# Ion-energy law for silicon-to-oxide selectivity

## Statement

An amorphous silicon film lies on silicon dioxide in a low-bias Cl$_2$/HBr plasma. Let $E$ be the kinetic energy with which ions reach the surface. The index $j$ stands for Si or ox. The law rests on the following premises.

1. **Equal bombardment.** Both materials present flat surfaces at normal incidence and receive the same ion flux $\Gamma>0$ (ions per area and time). All ions have the energy $E$; this condition is relaxed in part 6 of the proof.
2. **Ion-driven removal.** Material leaves only through ion-driven etching. Spontaneous chemical etching and net deposition are set to zero.
3. **Square-root yield.** The number of formula units removed per ion is
$$Y_j(E)=\begin{cases}A_j\left(\sqrt E-\sqrt{E_j}\right), & E>E_j,\\ 0, & E\le E_j,\end{cases}$$
with $A_j>0$ independent of $E$ at the fixed gas composition and neutral supply.
4. **Order of thresholds.** $E_{\rm ox}>E_{\rm Si}>0$.

A formula unit is one Si atom in silicon and one SiO$_2$ unit in the oxide. The densities $n_{\rm Si}$ and $n_{\rm ox}$ count the same units per volume. The etch rate $R_j$ is the speed at which the surface recedes, and the selectivity is $S=R_{\rm Si}/R_{\rm ox}$, a ratio of thicknesses removed in equal times.

**Result.** For $E>E_{\rm ox}$,
$$\boxed{S(E)=K\,\frac{\sqrt E-\sqrt{E_{\rm Si}}}{\sqrt E-\sqrt{E_{\rm ox}}},\qquad K=\frac{A_{\rm Si}\,n_{\rm ox}}{A_{\rm ox}\,n_{\rm Si}}.}$$

This function has four properties:

- It falls strictly with rising $E$.
- It diverges as $E$ approaches $E_{\rm ox}$ from above, in proportion to $1/(E-E_{\rm ox})$.
- It stays above $K$ and tends to $K$ as $E\to\infty$ within the yield law.
- A required selectivity $S_*>K$ is met above the oxide threshold exactly when $E\le E_{\max}$, where
$$\sqrt{E_{\max}}=\frac{S_*\sqrt{E_{\rm ox}}-K\sqrt{E_{\rm Si}}}{S_*-K}.$$

For $E_{\rm Si}<E\le E_{\rm ox}$ silicon etches while the oxide rate is zero, so the selectivity is infinite. For $E\le E_{\rm Si}$ both rates vanish and the ratio is undefined.

## Proof

### 1. From yield to etch rate

During a time $dt$, an area $dA$ receives $\Gamma\,dA\,dt$ ions. They remove $Y_j\Gamma\,dA\,dt$ formula units. Each unit occupies the volume $1/n_j$, so the removed volume is $Y_j\Gamma\,dA\,dt/n_j$. The same volume equals $R_j\,dt\,dA$, because the surface recedes by $R_j\,dt$. Hence
$$R_j=\frac{\Gamma\,Y_j}{n_j}.$$

The plasma may supply several ion species, labelled $k$, with flux fractions $f_k$ that add up to 1. Suppose that all species arrive with energy $E$ and share the threshold $E_j$ for a given material, but have different slopes $A_{jk}$. The mean yield per ion above threshold is then
$$\sum_k f_kA_{jk}\left(\sqrt E-\sqrt{E_j}\right)=A_j\left(\sqrt E-\sqrt{E_j}\right),\qquad A_j=\sum_k f_kA_{jk}.$$
Under these conditions a mixture of ions obeys premise 3 with a flux-weighted slope. A change of the Cl$_2$/HBr ratio enters $S$ through $A_{\rm Si}$ and $A_{\rm ox}$ if the thresholds stay fixed.

### 2. The ratio of rates

For $E>E_{\rm ox}$ premise 4 gives $E>E_{\rm Si}$ as well, so both yields take their nonzero form. Division of the two rates cancels $\Gamma$:
$$S=\frac{\Gamma A_{\rm Si}(\sqrt E-\sqrt{E_{\rm Si}})/n_{\rm Si}}{\Gamma A_{\rm ox}(\sqrt E-\sqrt{E_{\rm ox}})/n_{\rm ox}}
=\frac{A_{\rm Si}n_{\rm ox}}{A_{\rm ox}n_{\rm Si}}\,\frac{\sqrt E-\sqrt{E_{\rm Si}}}{\sqrt E-\sqrt{E_{\rm ox}}}.$$
This is the boxed law. The oxide density stands in the numerator because a denser oxide recedes more slowly at the same yield.

### 3. Monotonic fall and limits

Write the numerator as $(\sqrt E-\sqrt{E_{\rm ox}})+(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}})$. Then
$$S=K\left[1+\frac{\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}}{\sqrt E-\sqrt{E_{\rm ox}}}\right].$$
The second term in the bracket is positive, so $S>K$. Its denominator grows without bound as $E\to\infty$, so $S\to K$.

Differentiation gives
$$\frac{dS}{dE}=-\frac{K\left(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}\right)}{2\sqrt E\left(\sqrt E-\sqrt{E_{\rm ox}}\right)^2}<0.$$
The sign follows from $E_{\rm ox}>E_{\rm Si}$ and $K>0$. Thus $S$ falls strictly over the whole range $E>E_{\rm ox}$.

For the behaviour at threshold, use
$$\frac{1}{\sqrt E-\sqrt{E_{\rm ox}}}=\frac{\sqrt E+\sqrt{E_{\rm ox}}}{E-E_{\rm ox}}.$$
Multiplying $S$ by $E-E_{\rm ox}$ and letting $E\to E_{\rm ox}$ from above yields
$$\lim_{E\to E_{\rm ox}^+}(E-E_{\rm ox})\,S=2\sqrt{E_{\rm ox}}\,K\left(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}\right).$$
The limit is finite and positive. The selectivity therefore diverges as the inverse first power of the energy excess.

The relative sensitivity to energy follows from the derivative after multiplication by $E/S$:
$$\frac{d\ln S}{d\ln E}=-\frac{\sqrt E\left(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}\right)}{2\left(\sqrt E-\sqrt{E_{\rm Si}}\right)\left(\sqrt E-\sqrt{E_{\rm ox}}\right)}.$$
To first order, a small relative change of $E$ is multiplied by this factor to give the relative change of $S$.

### 4. The highest energy for a required selectivity

Set $S=S_*$ with $S_*>K$ and clear the denominator:
$$S_*\left(\sqrt E-\sqrt{E_{\rm ox}}\right)=K\left(\sqrt E-\sqrt{E_{\rm Si}}\right).$$
Collecting the terms in $\sqrt E$ gives
$$(S_*-K)\sqrt E=S_*\sqrt{E_{\rm ox}}-K\sqrt{E_{\rm Si}},$$
and division by $S_*-K>0$ gives the stated $\sqrt{E_{\max}}$. An equivalent form is
$$\sqrt{E_{\max}}=\sqrt{E_{\rm ox}}+\frac{K\left(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}\right)}{S_*-K},$$
which shows that $E_{\max}>E_{\rm ox}$. Since $S$ falls strictly, $S\ge S_*$ holds for $E_{\rm ox}<E\le E_{\max}$ and fails for $E>E_{\max}$. If $S_*\le K$, the inequality $S>K$ meets the requirement at every $E>E_{\rm ox}$, and the law sets no upper energy.

### 5. Selectivity against silicon rate, and oxide loss

The silicon rate at the oxide threshold is
$$R_{\rm th}=\frac{\Gamma A_{\rm Si}}{n_{\rm Si}}\left(\sqrt{E_{\rm ox}}-\sqrt{E_{\rm Si}}\right).$$
For $E>E_{\rm ox}$ the difference of silicon rates is
$$R_{\rm Si}-R_{\rm th}=\frac{\Gamma A_{\rm Si}}{n_{\rm Si}}\left(\sqrt E-\sqrt{E_{\rm ox}}\right).$$
Dividing $R_{\rm Si}$ by this difference reproduces the energy-dependent fraction in $S$. Therefore
$$S=\frac{K\,R_{\rm Si}}{R_{\rm Si}-R_{\rm th}},\qquad R_{\rm Si}>R_{\rm th}.$$
At fixed $\Gamma$ and $A_{\rm Si}$, $R_{\rm th}$ is the highest silicon rate that the model permits without oxide removal. A higher rate obtained through ion energy costs selectivity. A higher rate obtained through $\Gamma$ at constant $E$ leaves $S$ unchanged, provided that the slopes $A_j$ stay constant.

Now let a uniform silicon film of thickness $h$ clear in the time $h/R_{\rm Si}$. Etching then continues for a further fraction $\varphi$ of that time, the overetch. The exposed oxide loses the thickness
$$d=R_{\rm ox}\,\frac{\varphi h}{R_{\rm Si}}=\frac{\varphi h}{S},$$
provided that $d$ does not exceed the oxide thickness. A permitted loss $d_*$ thus requires $S\ge S_*=\varphi h/d_*$, and part 4 converts this requirement into an energy.

### 6. Ions with a spread of energies

Let angle brackets denote an average over the arriving ions, each ion counted once. Premise 3 now applies to each ion at its own energy, with the same $A_j$ and $E_j$. Each rate is proportional to its mean yield, so the selectivity becomes
$$\bar S=\frac{n_{\rm ox}\langle Y_{\rm Si}\rangle}{n_{\rm Si}\langle Y_{\rm ox}\rangle}.$$
The ratio of mean yields has to be taken, since the thicknesses removed by all ions add up separately in each material.

**All ions above the oxide threshold.** Both yields are then linear in $\sqrt E$ for every ion, and
$$\bar S=K\,\frac{\langle\sqrt E\rangle-\sqrt{E_{\rm Si}}}{\langle\sqrt E\rangle-\sqrt{E_{\rm ox}}}.$$
The variance of $\sqrt E$ is $\langle E\rangle-\langle\sqrt E\rangle^2\ge0$, which gives $\langle\sqrt E\rangle\le\sqrt{\langle E\rangle}$. Because the law falls with its argument, $\bar S\ge S(\langle E\rangle)$. At fixed mean energy, a spread confined to $E>E_{\rm ox}$ does not lower the selectivity.

For a flat distribution of width $w$ between $E_-$ and $E_+=E_-+w$,
$$\langle\sqrt E\rangle=\frac1w\int_{E_-}^{E_+}\sqrt E\,dE=\frac{2}{3w}\left(E_+^{3/2}-E_-^{3/2}\right).$$

**A flat distribution across the oxide threshold.** Let $E_{\rm Si}\le E_-\le E_{\rm ox}<E_+$. Integration of the yield law from its threshold requires
$$G_j(E)=\int_{E_j}^{E}\left(\sqrt u-\sqrt{E_j}\right)du=\frac23E^{3/2}-\sqrt{E_j}\,E+\frac13E_j^{3/2}.$$
Factoring the cubic in $\sqrt E$ gives
$$G_j(E)=\frac13\left(\sqrt E-\sqrt{E_j}\right)^2\left(2\sqrt E+\sqrt{E_j}\right).$$
All ions etch silicon, whereas those above $E_{\rm ox}$ etch oxide. The mean yields are therefore
$$\langle Y_{\rm Si}\rangle=\frac{A_{\rm Si}}w\left[G_{\rm Si}(E_+)-G_{\rm Si}(E_-)\right],\qquad \langle Y_{\rm ox}\rangle=\frac{A_{\rm ox}}w\,G_{\rm ox}(E_+),$$
and their ratio is
$$\bar S=K\,\frac{G_{\rm Si}(E_+)-G_{\rm Si}(E_-)}{G_{\rm ox}(E_+)}.$$
This is finite even when the mean energy equals $E_{\rm ox}$, because the upper half of the distribution removes oxide.

The divergence moves to the energy at which the upper edge $E_+$ reaches $E_{\rm ox}$. There
$$\lim_{E_+\to E_{\rm ox}^+}\frac{G_{\rm ox}(E_+)}{(E_+-E_{\rm ox})^2}=\frac{1}{4\sqrt{E_{\rm ox}}}.$$
For a fixed width $0<w<E_{\rm ox}-E_{\rm Si}$ the numerator of $\bar S$ tends to a positive value. The selectivity then diverges as $(E_+-E_{\rm ox})^{-2}$, a second power in place of the first power found for ions of one energy.

## Numerical illustration

Take a model amorphous silicon film on oxide in a low-bias Cl$_2$/HBr plasma. Its parameters are assumed:

| Assumed parameter | Silicon | Oxide |
|---|---|---|
| Threshold $E_j$ (eV) | 10 | 30 |
| Slope $A_j$ (eV$^{-1/2}$) | 0.4 | 0.02 |
| Density $n_j$ (formula units per cm$^3$) | 5 × 10²² | 2.2 × 10²² |

The assumed ion flux is 10¹⁶ cm$^{-2}$ s$^{-1}$. The slope and density ratio is $K=$ 8.80. The yield law, the rate formula and the boxed law give the following values at three chosen ion energies.

| $E$ (eV) | $Y_{\rm Si}$ | $Y_{\rm ox}$ | $R_{\rm Si}$ (nm/s) | $R_{\rm ox}$ (nm/s) | $S$ |
|---|---|---|---|---|---|
| 35 | 1.10 | 0.00878 | 2.20 | 0.0399 | 55.2 |
| 40 | 1.26 | 0.0169 | 2.53 | 0.0770 | 32.8 |
| 80 | 2.31 | 0.0693 | 4.63 | 0.315 | 14.7 |

The silicon rate rises down the table while the selectivity falls. The highest silicon rate without oxide removal is $R_{\rm th}=$ 1.85 nm/s. At 40 eV the relative sensitivity $d\ln S/d\ln E$ is −2.73.

Let the silicon film be 50 nm thick, the oxide 5 nm thick and the overetch fraction $\varphi=$ 0.3. At 40 eV the oxide loss is $d=\varphi h/S=$ 0.457 nm. A permitted loss of 0.5 nm requires $S_*=$ 30, which exceeds $K$. The energy limit is therefore $E_{\max}=$ 41.4 eV, and the chosen 40 eV lies below it.

How quickly does the selectivity fall once the ions exceed the oxide threshold, and where does it cross the requirement? The plot shows $S(E)$ for ions of one energy, with the thresholds, slopes and densities of the table held fixed. The curve drops steeply just above 30 eV, meets $S_*=$ 30 at $E_{\max}$, and then flattens while staying above $K$.

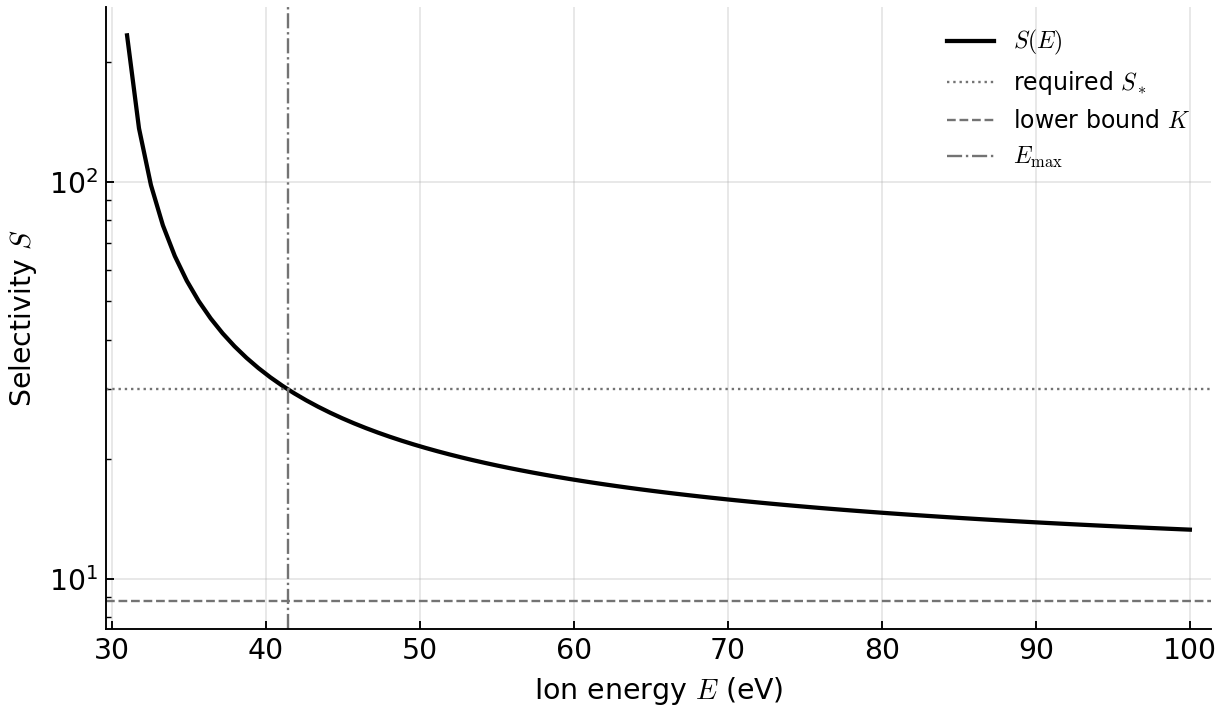

Finally, give the ions a flat energy distribution of assumed width 10 eV. Centred at 40 eV, it lies wholly above the oxide threshold and gives $\bar S=$ 32.96, compared with $S=$ 32.84 for ions of one energy. Centred at the oxide threshold of 30 eV, it gives the finite value $\bar S=$ 183, where ions of one energy would remove no oxide.